# How can an integral over the interaction energy give a free energy?

**Question.** In finite-temperature density functional theory the exchange-correlation free energy $A_{xc}$ has kinetic, interaction and entropic parts. How can a coupling-constant integral over the interaction energy alone give all three? What is held fixed along the path, and why does it become an integral over $r_s$ for the uniform gas? Can the whole calculation be carried out for a single Hubbard site?

---

**Answer.** Density and temperature are held fixed. The state at each coupling minimises a free energy, so the change of the state drops out of the derivative of that free energy with respect to the coupling.

Use Hartree atomic units, write $\tau=k_BT>0$, and measure entropy in units of $k_B$. States are density operators $\Gamma$ on Fock space, with entropy $S[\Gamma]=-\mathrm{Tr}\,\Gamma\ln\Gamma$. With $\hat K$ the kinetic energy and $\hat W$ the electron repulsion, define

$$F_\lambda[n]=\min_{\Gamma\to n}\left\{\mathrm{Tr}\,\Gamma(\hat K+\lambda\hat W)-\tau S[\Gamma]\right\},\tag{1}$$

where the search runs over states of density $n(\mathbf r)$. The exchange-correlation free energy and the Hartree energy are

$$A_{xc}=F_1-F_0-E_H,\qquad E_H=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Two premises are needed. First, for each $0\le\lambda\le1$ there is a potential $v_\lambda$, with the chemical potential absorbed in it, whose Gibbs state

$$\Gamma_\lambda=\frac{e^{-\hat H_\lambda/\tau}}{Z_\lambda},\qquad \hat H_\lambda=\hat K+\lambda\hat W+\int v_\lambda\,\hat n\,d^3r$$

has density $n$, finite energy terms and finite entropy. Second, $w(\lambda)=\mathrm{Tr}\,\Gamma_\lambda\hat W$ is continuous in $\lambda$. The state $\Gamma_0$ is the Kohn–Sham state, and $\Gamma_1$ is the interacting one.

### Problem 1. The minimiser

*Show that $\Gamma_\lambda$ attains the minimum in (1), and express $F_\lambda$ through $Z_\lambda$.*

**Solution.** Since $\hat H_\lambda=-\tau\ln\Gamma_\lambda-\tau\ln Z_\lambda$, any state $\Gamma$ satisfies

$$\mathrm{Tr}\,\Gamma\hat H_\lambda-\tau S[\Gamma]=-\tau\ln Z_\lambda+\tau\,\mathrm{Tr}\,\Gamma(\ln\Gamma-\ln\Gamma_\lambda).$$

By Klein's inequality the last trace is positive for $\Gamma\ne\Gamma_\lambda$, and it vanishes at $\Gamma=\Gamma_\lambda$. All states of density $n$ have the same potential energy $\int v_\lambda n\,d^3r$. Subtracting it shows that $\Gamma_\lambda$ is the unique minimiser and that

$$F_\lambda=-\tau\ln Z_\lambda-\int v_\lambda n\,d^3r.\tag{2}$$

### Problem 2. The adiabatic connection

*Find $dF_\lambda/d\lambda$ at fixed $n$ and $\tau$, and integrate it.*

**Solution.** Take $\lambda'>\lambda$. The states $\Gamma_\lambda$ and $\Gamma_{\lambda'}$ have the same density, so each is an admissible trial state in the other's minimisation:

$$F_{\lambda'}\le F_\lambda+(\lambda'-\lambda)\,w(\lambda),\qquad F_\lambda\le F_{\lambda'}-(\lambda'-\lambda)\,w(\lambda').$$

Together these give

$$w(\lambda')\le\frac{F_{\lambda'}-F_\lambda}{\lambda'-\lambda}\le w(\lambda).\tag{3}$$

Hence $w$ is non-increasing, and its continuity gives $dF_\lambda/d\lambda=w(\lambda)$. Integrating from 0 to 1 and subtracting $E_H$ yields the **thermal adiabatic connection**:

$$\boxed{A_{xc}=\int_0^1d\lambda\,\left[\mathrm{Tr}(\Gamma_\lambda\hat W)-E_H\right]\quad\text{at fixed }n\text{ and }\tau.}\tag{4}$$

### Problem 3. Where the entropy is

*Define exchange by $A_x=w(0)-E_H$ and correlation by $A_c=A_{xc}-A_x$. Extract from $w(\lambda)$ the combination $K_c-\tau S_c$, where $K_c=\mathrm{Tr}(\Gamma_1-\Gamma_0)\hat K$ and $S_c=S[\Gamma_1]-S[\Gamma_0]$.*

**Solution.** Evaluating (1) at its minimisers gives $F_1-F_0=K_c-\tau S_c+w(1)$. The same difference equals $\int_0^1w\,d\lambda$, so

$$K_c-\tau S_c=\int_0^1[w(\lambda)-w(1)]\,d\lambda\ge0,\qquad A_c=\int_0^1[w(\lambda)-w(0)]\,d\lambda\le0.\tag{5}$$

Both signs follow from (3). The kinetic and entropic parts together are thus the area between the curve $w(\lambda)$ and its end value $w(1)$.

### Problem 4. The uniform gas

*Take the spin-unpolarised gas with $n=3/(4\pi r_s^3)$, Fermi energy $E_F=(9\pi/4)^{2/3}/(2r_s^2)$ and $\theta=\tau/E_F$. Assume that the thermodynamic limit exists and that the density stays uniform. Express $f_{xc}=A_{xc}/N$ through the interaction energy per electron at full coupling, $u_{xc}(r_s,\theta)$, which includes the neutralising background.*

**Solution.** Add the electron–background and background–background energies to $\hat W$, and call the sum $\hat W_b$. At uniform density the added terms equal $-E_H$ in every state. They leave the minimiser unchanged, and the integrand of (4) becomes $\mathrm{Tr}\,\Gamma_\lambda\hat W_b$.

For $\lambda>0$ rescale all lengths, including the container and background, by $\mathbf r'=\lambda\mathbf r$. Then $\hat K=\lambda^2\hat K'$ and $\hat W_b=\lambda\hat W_b'$, so

$$\frac{\hat K+\lambda\hat W_b}{\tau}=\frac{\hat K'+\hat W_b'}{\tau/\lambda^2}.$$

The gas at coupling $\lambda$ therefore maps onto the fully coupled gas with density parameter $\lambda r_s$ and temperature $\tau/\lambda^2$. Its Fermi energy is $E_F/\lambda^2$, so $\theta$ is unchanged, and

$$\frac1N\,\mathrm{Tr}\,\Gamma_\lambda\hat W_b=\lambda\,u_{xc}(\lambda r_s,\theta).$$

Substituting $r=\lambda r_s$ in (4) gives

$$\boxed{f_{xc}(r_s,\theta)=\frac1{r_s^2}\int_0^{r_s}r\,u_{xc}(r,\theta)\,dr.}\tag{6}$$

Fixed $\tau$ along the $\lambda$ path has become fixed $\theta$ along the $r$ path.

To see the difference, take as a model integrand the Debye–Hückel form $u_{xc}=-\kappa/2$ with $\kappa=\sqrt{4\pi n/\tau}$. At fixed $\theta$ we have $\tau\propto r^{-2}$ and $\kappa\propto r^{-1/2}$, so (6) gives $f_{xc}=-\kappa/3$. Holding $\tau$ fixed in the $r$ integral would make $\kappa\propto r^{-3/2}$ and give $-\kappa$, three times the correct value for this model.

### Problem 5. The Hubbard atom at fixed occupation

*Take one orbital with $\hat K=0$, $\hat W=U\hat n_\uparrow\hat n_\downarrow$, $U>0$, and potential term $v(\hat n_\uparrow+\hat n_\downarrow)$. The density is the mean occupation $0<n<2$, and by convention $E_H=Un^2/2$. Find the double occupancy $D=\langle\hat n_\uparrow\hat n_\downarrow\rangle$ at interaction strength $U'=\lambda U$ and fixed $n$.*

**Solution.** Put $z=e^{-v/\tau}$ and $x=e^{-U'/\tau}$. The empty state, the two singly occupied states and the doubly occupied state have weights $1,z,z,xz^2$. The occupation

$$n=\frac{2z+2xz^2}{1+2z+xz^2}$$

runs continuously from 0 to 2 as $z$ runs from 0 to $\infty$, so the required potential exists at every coupling.

Normalisation and the given $n$ fix the probabilities in terms of $D$:

$$p_0=1-n+D,\qquad p_\uparrow=p_\downarrow=\frac n2-D,\qquad p_2=D.$$

The potential cancels in the ratio

$$\frac{p_0\,p_2}{p_\uparrow p_\downarrow}=\frac{4D(1-n+D)}{(n-2D)^2}=x.\tag{7}$$

This is the quadratic $4(1-x)D^2+4(1-n+xn)D-xn^2=0$. For $0<x<1$ its roots have opposite signs, and the positive one is

$$D(U')=\frac{R-(1-n+xn)}{2(1-x)}=\frac{xn^2}{2(R+1-n+xn)},\qquad R=\sqrt{(1-n)^2+xn(2-n)}.\tag{8}$$

The second form is continuous at $x=1$, where $D(0)=n^2/4$. Both premises therefore hold, and Problems 1–3 apply with $\int v_\lambda n\,d^3r$ replaced by $v_\lambda n$.

### Problem 6. The integral over U

*Evaluate (4) for the Hubbard atom. Find its form at half filling and its limits at high and low temperature.*

**Solution.** Here $w(\lambda)=U D(\lambda U)$, so

$$A_{xc}=\int_0^UD(U')\,dU'-\frac{Un^2}{2},\qquad A_x=-\frac{Un^2}{4}.$$

The entropy of the four probabilities is

$$S(D)=-(1-n+D)\ln(1-n+D)-(n-2D)\ln\left(\frac n2-D\right)-D\ln D.$$

Its derivative is $dS/dD=-\ln(p_0p_2/p_\uparrow p_\downarrow)$, which equals $U'/\tau$ by (7). Consequently

$$\frac{d}{dU'}\left[U'D-\tau S(D)\right]=D+\left(U'-\tau\frac{dS}{dD}\right)\frac{dD}{dU'}=D.$$

The bracket on the left is an antiderivative of $D$, and so

$$\boxed{A_{xc}=U D(U)-\frac{Un^2}{2}-\tau S_c,\qquad S_c=S\big(D(U)\big)-S(n^2/4).}\tag{9}$$

The integral over the interaction energy has produced the entropy term. Since $K_c=0$, equation (5) gives $S_c\le0$.

**Half filling.** At $n=1$, equation (8) reduces to $D=\frac14[1-\tanh(U'/4\tau)]$, whose integral gives

$$A_{xc}=-\frac U4-\tau\ln\cosh\frac{U}{4\tau}.\tag{10}$$

The potential that maintains $n=1$ is $v=-U'/2$, with $Z=2+2e^{U'/2\tau}$. Inserting these in (2) reproduces (10).

**High temperature.** Differentiating the logarithm of (7) gives

$$\left(\frac1{p_0}+\frac1{p_2}+\frac2{p_\uparrow}\right)\frac{dD}{dU'}=-\frac1\tau.$$

At $U'=0$ the bracket equals $16/[n^2(2-n)^2]$. For $U/\tau\to0$, therefore,

$$A_c=-\frac{n^2(2-n)^2}{32}\,\frac{U^2}{\tau}+O(U^3/\tau^2).$$

**Low temperature.** As $\tau\to0$ at fixed $U$, $x\to0$ and (8) gives $D\to\max(0,n-1)$. Because $|S_c|\le\ln4$, the entropy term vanishes, leaving

$$A_{xc}\to U\max(0,n-1)-\frac{Un^2}{2}.$$

The slope of this limit jumps by $U$ at $n=1$.

### Problem 7. Numbers

*Take a model atom with the assumed parameters $U$ = 1 eV and $\tau$ = 0.25 eV. (a) Starting from half filling, compare the integral of $D$ at fixed $n$ with the integral at fixed $v$. (b) Evaluate $A_{xc}$ and the parts of $A_c$ at several occupations.*

**Solution.** (a) At fixed $n=1$ the integral is $U/4-\tau\ln\cosh(U/4\tau)$, or 0.1416 eV. If the potential stays at its initial value $v=0$, then $D=x/(3+x)$ and the integral is $\tau\ln[4/(3+e^{-U/\tau})]$, or 0.0704 eV. Along that path the occupation $(2+2x)/(3+x)$ falls from 1 to 0.675. Its end points have different densities, so it does not give $F_1-F_0$.

The plot below shows $UD$ against $\lambda$ along both paths for $U$ = 1 eV and $\tau$ = 0.25 eV; the curve at fixed $v$ falls faster because the atom also loses electrons. By (5) with $K_c=0$, the area between the fixed-$n$ curve and its end value $w(1)$ is the entropy term, $-\tau S_c$ = 0.0820 eV. The area between the same curve and the line $w(0)$ above it is $-A_c$ = 0.1084 eV.

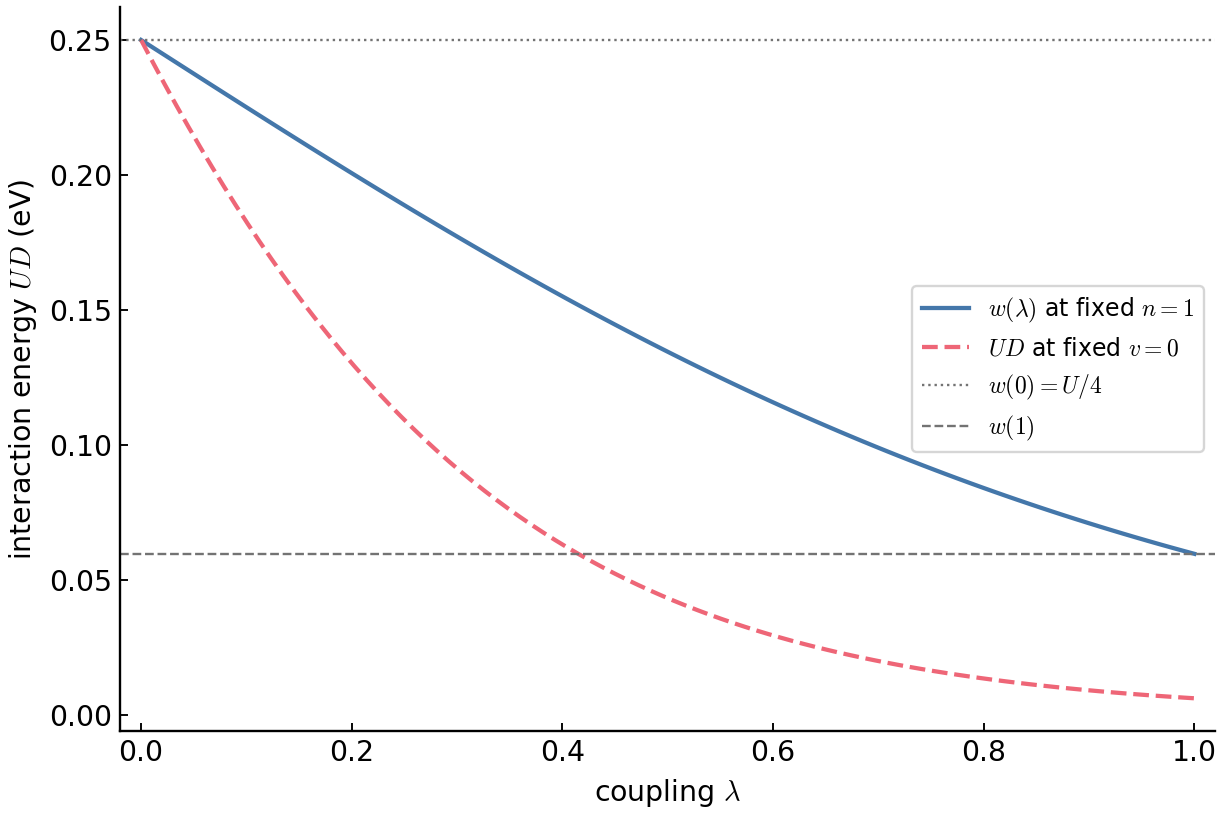

(b) Equations (8) and (9) give the following values, with energies in eV.

| $n$ | $D(U)$ | $A_{xc}$ | $A_c$ | $U[D(U)-n^2/4]$ | $-\tau S_c$ |
|---|---|---|---|---|---|
| 0.4 | 0.00120 | -0.0677 | -0.0277 | -0.0388 | 0.0111 |
| 0.7 | 0.00702 | -0.1971 | -0.0746 | -0.1155 | 0.0409 |
| 1 | 0.0596 | -0.3584 | -0.1084 | -0.1904 | 0.0820 |
| 1.3 | 0.307 | -0.4971 | -0.0746 | -0.1155 | 0.0409 |

The last two columns add up to $A_c$. Exchanging $p_0$ and $p_2$ sends $n$ to $2-n$ and leaves (7), $S$ and $D-n^2/4$ unchanged, so the rows for 0.7 and 1.3 share their correlation terms.

At half filling, correlation lowers the interaction energy of the model atom by 0.1904 eV. The accompanying loss of entropy costs 0.0820 eV, which leaves $A_c$ = -0.1084 eV and, with the exchange term $-U/4$, $A_{xc}$ = -0.3584 eV.